## Dropping the single-determinant assumption

### Where it enters

Take $N$ electrons in a finite basis $\{\phi_\mu\}$ with positive definite overlap matrix $S$, and write the spin-summed density matrix as $\sum_{\mu\nu}P_{\mu\nu}\phi_\mu(\mathbf r)\phi_\nu^*(\mathbf r')$. Diagonalising the Hermitian matrix $S^{1/2}PS^{1/2}$ gives $P=CnC^\dagger$ with $C^\dagger SC=1$. The columns of $C$ are the natural orbitals, and the diagonal matrix $n$ holds their occupations. Hence $PS=CnC^{-1}$ and

$$\operatorname{Tr}PS=\sum_i n_i=N,\qquad 2P-PSP=C\,n(2-n)\,C^\dagger. \tag{1}$$

The trace follows from normalisation, whatever the state. The assumption of one closed-shell determinant enters the second relation: it sets each $n_i$ to 2 or 0, so that $P=2C_{\rm occ}C_{\rm occ}^\dagger$ and $PSP=2P$. Conversely, a Hermitian $P$ with $PSP=2P$ and $\operatorname{Tr}PS=N$ has $N/2$ occupations equal to 2 and the rest zero; doubly filling those orbitals reproduces it.

Since the Pauli principle requires $0\le n_i\le2$, the defect

$$D=\operatorname{Tr}\left[2PS-(PS)^2\right]=\sum_i n_i(2-n_i)$$

is positive unless $P$ is of this determinantal form.

### The first correction in H₃⁺

Use atomic units and the nonrelativistic Hamiltonian with nuclei fixed on an equilateral triangle. Place one identical, real, normalised s function on each nucleus, with mutual overlap $s$. Symmetry supplies the orthonormal orbitals

$$a=\frac{\phi_1+\phi_2+\phi_3}{\sqrt{3(1+2s)}},\quad x=\frac{2\phi_1-\phi_2-\phi_3}{\sqrt{6(1-s)}},\quad y=\frac{\phi_2-\phi_3}{\sqrt{2(1-s)}}.$$

Here $a$ is totally symmetric and $(x,y)$ is a degenerate pair. They form two totally symmetric singlets, with spatial parts $\Phi_0=a(1)a(2)$, the Hartree–Fock state, and $\Phi_1=[x(1)x(2)+y(1)y(2)]/\sqrt2$. In chemists' notation, with core Hamiltonian $h$, their coupling is $\sqrt2K$, where $K=(ax|ax)$, and $\Phi_1$ lies above $\Phi_0$ by

$$\Delta=2(h_{xx}-h_{aa})+(xx|xx)+(xy|xy)-(aa|aa).$$

Now admit $\Psi=\cos\theta\,\Phi_0-\sin\theta\,\Phi_1$. Its energy relative to $\Phi_0$ is $\Delta\sin^2\theta-\sqrt2K\sin2\theta$, which is least at $\tan2\theta=2\sqrt2K/\Delta$. For $\Delta>0$ the weight of $\Phi_1$ is

$$w=\sin^2\theta=\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+(2\sqrt2K)^2}}\right)=\frac{2K^2}{\Delta^2}+O\!\left(\frac{K^4}{\Delta^4}\right).$$

Integrating $2\Psi(\mathbf r,\mathbf r_2)\Psi(\mathbf r',\mathbf r_2)$ over $\mathbf r_2$ removes the cross terms by orthogonality. Thus $a,x,y$ are the natural orbitals, with $n=\operatorname{diag}(2-2w,\,w,\,w)$. The trace remains 2, while Eq. (1) gives

$$2P-PSP=\frac{4K^2}{\Delta^2}\,C\operatorname{diag}(2,1,1)\,C^\dagger+O\!\left(\frac{K^4}{\Delta^4}\right),$$

$$D=2w(4-3w)=\frac{16K^2}{\Delta^2}+O\!\left(\frac{K^4}{\Delta^4}\right). \tag{2}$$

The wavefunction changes at first order in $K/\Delta$, but idempotency is lost at second order.

### Size of the correction

As a model, take Gaussians $\phi_\mu\propto e^{-\alpha|\mathbf r-\mathbf R_\mu|^2}$ with an assumed exponent $\alpha$ = 0.4 bohr⁻² and an assumed side of 1.65 bohr. Let $R_{\mu\nu}$ be the distance between two centres, $\mathbf M_{\mu\nu}$ their midpoint, and $g_b(r)=\operatorname{erf}(\sqrt b\,r)/r$, with $g_b(0)=2\sqrt{b/\pi}$. The Gaussian product theorem gives $S_{\mu\nu}=e^{-\alpha R_{\mu\nu}^2/2}$ and

$$h_{\mu\nu}=S_{\mu\nu}\Big[\frac\alpha2\left(3-\alpha R_{\mu\nu}^2\right)-\sum_{A=1}^3 g_{2\alpha}(|\mathbf M_{\mu\nu}-\mathbf R_A|)\Big],$$

$$(\mu\nu|\lambda\sigma)=S_{\mu\nu}S_{\lambda\sigma}\,g_\alpha(|\mathbf M_{\mu\nu}-\mathbf M_{\lambda\sigma}|).$$

These yield $s$ = 0.580, $K$ = 0.119 hartree and $\Delta$ = 1.50 hartree. The eigenvalues of $PS$ move from 2, 0, 0 to 1.9760, 0.0120 and 0.0120. The leading term of Eq. (2) is 0.0995, which exceeds the model's full defect $D$ = 0.0950 by 4.7%.

The bond-order element,

$$P_{12}=\frac{2(1-w)}{3(1+2s)}-\frac{w}{3(1-s)},$$

falls from 0.309 at $w=0$ to 0.295, a decrease of 4.3%. Because $D>0$, no closed-shell determinant in this basis reproduces the correlated $P$, although its trace still counts two electrons.

The defect grows as the triangle is stretched, and the leading term of Eq. (2) overestimates it more and more. The plot shows the model's full $D$ and this leading term against the side, with the exponent held at $\alpha$ = 0.4 bohr⁻². At the assumed side of 1.65 bohr the two still lie close together, but at the longest sides $K/\Delta$ is no longer small enough for the leading term to suffice.

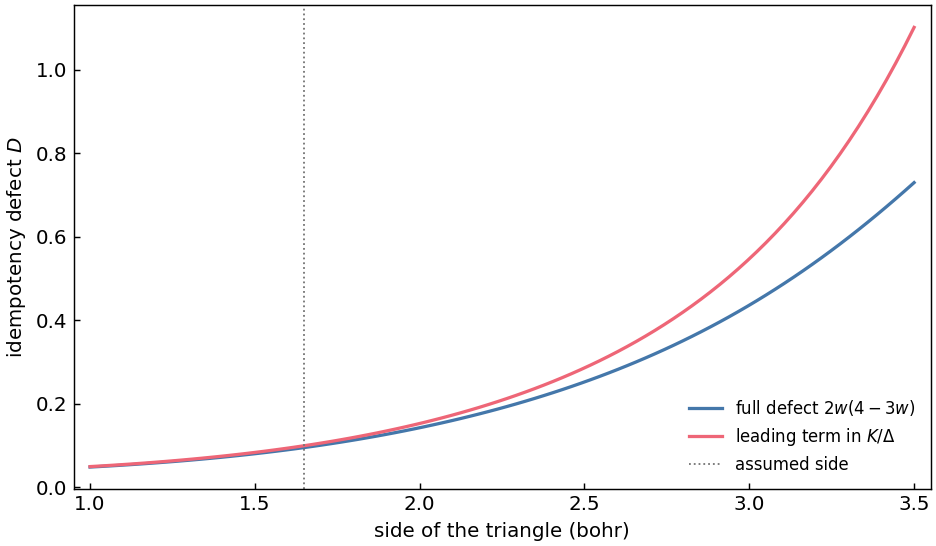

